Worst substrate resistance in the pi equivalent circuit of an integrated coil

Result

A coil port couples to the silicon handle wafer through an oxide capacitance C_ox. The silicon is a resistance R_si in parallel with a capacitance C_si. At angular frequency ω this branch has the equivalent shunt resistance

R_p = 1/(ω² C_ox² R_si) + R_si (C_ox + C_si)²/C_ox².

With ω, C_ox and C_si fixed, R_p is least at

R_si = 1/(ω(C_ox + C_si)), where R_p = 2(C_ox + C_si)/(ω C_ox²).

This is the worst silicon resistance: for a given port voltage it gives the greatest substrate loss.

Premises and conventions

1. The pi circuit has a series branch between the two ports, holding the inductance and the metal resistance, and one shunt branch from each port to ground. This page treats one shunt branch.
2. The shunt branch is C_ox in series with the parallel pair R_si and C_si. The oxide is lossless. All three elements are positive and independent of frequency.
3. Magnetically induced currents in the silicon are left out, so "loss" here means loss driven by the electric field.
4. Phasors follow exp(+jωt), and V is the peak amplitude of the port voltage. A capacitor C has impedance 1/(jωC).
5. R_p and C_p are the parallel resistance and capacitance that have the same admittance as the branch at the one frequency ω: Y = 1/R_p + jωC_p.

We write R for R_si and C_t = C_ox + C_si.

Step 1: Why R_p measures the loss

The mean power entering the branch is half the real part of voltage times conjugate current. Since the current is Y times the voltage,

P = ½ V² Re Y = V²/(2R_p).

The capacitors dissipate nothing, so all of P is turned into heat in R. At fixed V, the greatest loss therefore belongs to the smallest R_p.

Step 2: Admittance of the branch

The parallel pair has impedance R/(1 + jωRC_si). Adding the oxide in series gives

Z = 1/(jωC_ox) + R/(1 + jωRC_si)
  = (1 + jωRC_t) / [jωC_ox(1 + jωRC_si)].

The numerator follows from 1 + jωRC_si + jωRC_ox. Inverting,

Y = jωC_ox(1 + jωRC_si)/(1 + jωRC_t).

Multiply numerator and denominator by 1 − jωRC_t. The denominator becomes 1 + ω²R²C_t². In the numerator,

(1 + jωRC_si)(1 − jωRC_t) = 1 + ω²R²C_si C_t − jωRC_ox,

because C_t − C_si = C_ox. Multiplying by jωC_ox and separating the parts gives

Re Y = ω²C_ox²R/(1 + ω²R²C_t²),
C_p = Im Y/ω = C_ox(1 + ω²R²C_si C_t)/(1 + ω²R²C_t²).

The reciprocal of Re Y is the stated shunt resistance:

R_p = 1/(ω²C_ox²R) + R C_t²/C_ox².

The first term grows without bound as R → 0, the second as R → ∞. Both limits are free of loss at fixed port voltage: in the first, the silicon is a short circuit; in the second, it is a pure capacitor.

Step 3: The minimum

Write R_p = a/R + bR with a = 1/(ω²C_ox²) and b = C_t²/C_ox². Completing the square gives

a/R + bR = 2√(ab) + [√(a/R) − √(bR)]².

The square is never negative and vanishes at one positive value, R = √(a/b). This is therefore the global minimum over all R > 0. Inserting a and b,

R₀ = √(a/b) = 1/(ωC_t),
R_p,min = 2√(ab) = 2C_t/(ωC_ox²).

With x = R/R₀, the whole curve takes the form

R_p/R_p,min = ½(x + 1/x).

It is unchanged when x is replaced by 1/x. A tenfold change of R away from R₀, up or down, raises R_p by the factor 5.05.

Step 4: The same result from power matching

Look into the circuit from the terminals of R, with the port driven by an ideal voltage source. By Thévenin's theorem, the rest of this linear circuit is a source of amplitude V C_ox/C_t behind the impedance 1/(jωC_t), because C_ox and C_si are in parallel once the port source is set to zero. With X = 1/(ωC_t), the power in R is

P = ½ (V C_ox/C_t)² R/(R² + X²).

Since R/(R² + X²) = 1/(R + X²/R), the power is greatest at R = X, which is R₀. There

P_max = V² ωC_ox²/(4C_t) = V²/(2R_p,min),

in agreement with Step 3.

Step 5: What the capacitance does meanwhile

The expression for C_p tends to C_ox as R → 0 and to C_ox C_si/C_t as R → ∞. The difference between these limits is

ΔC = C_ox − C_ox C_si/C_t = C_ox²/C_t.

Hence the greatest shunt conductance is 1/R_p,min = ωΔC/2. At R = R₀ the capacitance is C_p = C_ox(C_t + C_si)/(2C_t), midway between its two limits. The worst resistance thus lies at the centre of the transition between conducting and insulating silicon.

Three points to keep apart

Fixed voltage or fixed current. If the amplitude I₀ of the branch current is fixed instead, the loss is ½I₀² Re Z, with

Re Z = R/(1 + ω²R²C_si²) = 1/(1/R + ω²C_si²R).

Completing the square in the denominator puts the greatest loss at R = 1/(ωC_si). This exceeds R₀ because C_si < C_t. The result of this page belongs to fixed port voltage.

Worst resistance or worst frequency. At fixed R,

∂R_p/∂ω = −2/(ω³C_ox²R) < 0.

So R_p falls steadily with frequency and has no minimum in ω. R₀ is the worst resistance at a chosen frequency; 1/(RC_t) is not a worst frequency for a chosen wafer.

Effect of the oxide. At fixed ω, R and C_si,

∂R_p/∂C_ox = −2/(ω²C_ox³R) − 2RC_si C_t/C_ox³ < 0.

Reducing C_ox therefore raises R_p at every silicon resistance. It also moves R₀ upward, since C_t becomes smaller.

Step 6: From resistance to resistivity

To choose a wafer, we need the resistivity ρ that belongs to R₀. Take the handle silicon as uniform, with conductivity σ = 1/ρ and permittivity ε₀ε_si, and treat the field as quasi-static. Let the silicon face under the coil be an equipotential, let the ground contact be another, and let no field cross the remaining silicon surface.

The total current density is (σ + jωε₀ε_si)E. Its divergence is zero and its prefactor is uniform, so the potential obeys Laplace's equation. Neither this equation nor the boundary conditions contain σ. The field per volt is therefore the same for every wafer, and its flux through the face under the coil defines a geometric length K. The silicon admittance is

1/R_si + jωC_si = (σ + jωε₀ε_si)K,

which gives R_si = ρ/K and C_si = ε₀ε_si K. Changing the resistivity at fixed permittivity changes R_si and leaves C_si alone, as the minimisation in Step 3 requires. The worst resistivity is

ρ₀ = K R₀ = K/(ωC_t).

Numerical illustration: silicon-on-insulator coil at 10 GHz

The model coil lies directly on the buried oxide, with the silicon film beneath it removed. The inputs for one port are:

• Buried oxide: assumed thickness t = 3 µm and assumed relative permittivity ε_ox = 3.9.
• Coil metal: assumed effective area A = 10000 µm².
• Handle silicon: assumed geometric length K = 200 µm, and relative permittivity ε_si = 11.7 at 300 K (compiled value, Ioffe Institute). This static value is taken to hold at the operating frequency.

Treating the oxide as a parallel-plate capacitor,

C_ox = ε₀ε_ox A/t = 115 fF,
C_si = ε₀ε_si K = 20.7 fF,
C_t = 136 fF.

With ω = 2πf, the worst case is

R₀ = 1/(ωC_t) = 117 Ω,
ρ₀ = K R₀ = 2.34 Ω cm,
R_p,min = 2C_t/(ωC_ox²) = 326 Ω.

At an assumed port amplitude of 1 V, this branch dissipates V²/(2R_p,min) = 1.53 mW.

Now compare two handles with assumed resistivities on either side of ρ₀, keeping the geometry unchanged:

• ρ = 0.01 Ω cm: R_si = 0.500 Ω and R_p = 38.2 kΩ.
• ρ = 1000 Ω cm: R_si = 50 kΩ and R_p = 69.6 kΩ.

Both shunt resistances are more than 50 times R_p,min. In this model, the electric substrate loss at fixed port voltage is thus reduced by moving the resistivity far from ρ₀ in either direction.

R_p is plotted against the handle resistivity ρ on logarithmic axes, with the frequency held at 10 GHz, C_ox at 115 fF and C_si at 20.7 fF. The curve falls to its minimum of 0.326 kΩ at ρ₀ and rises symmetrically on both sides; its two ends are the handles just compared.

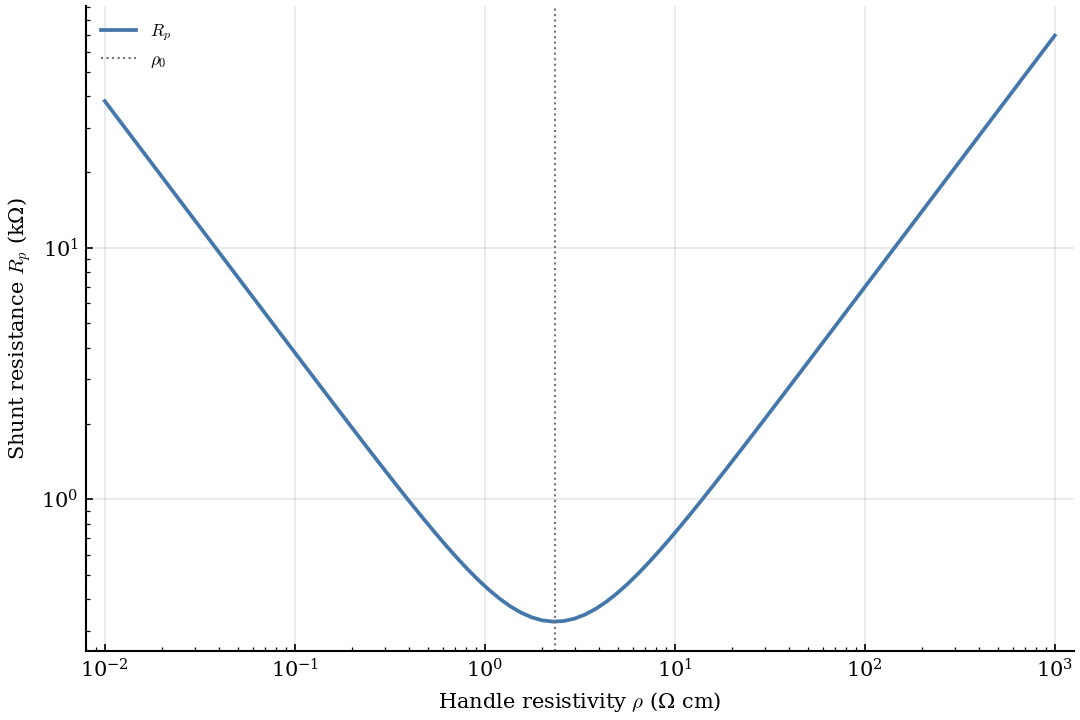

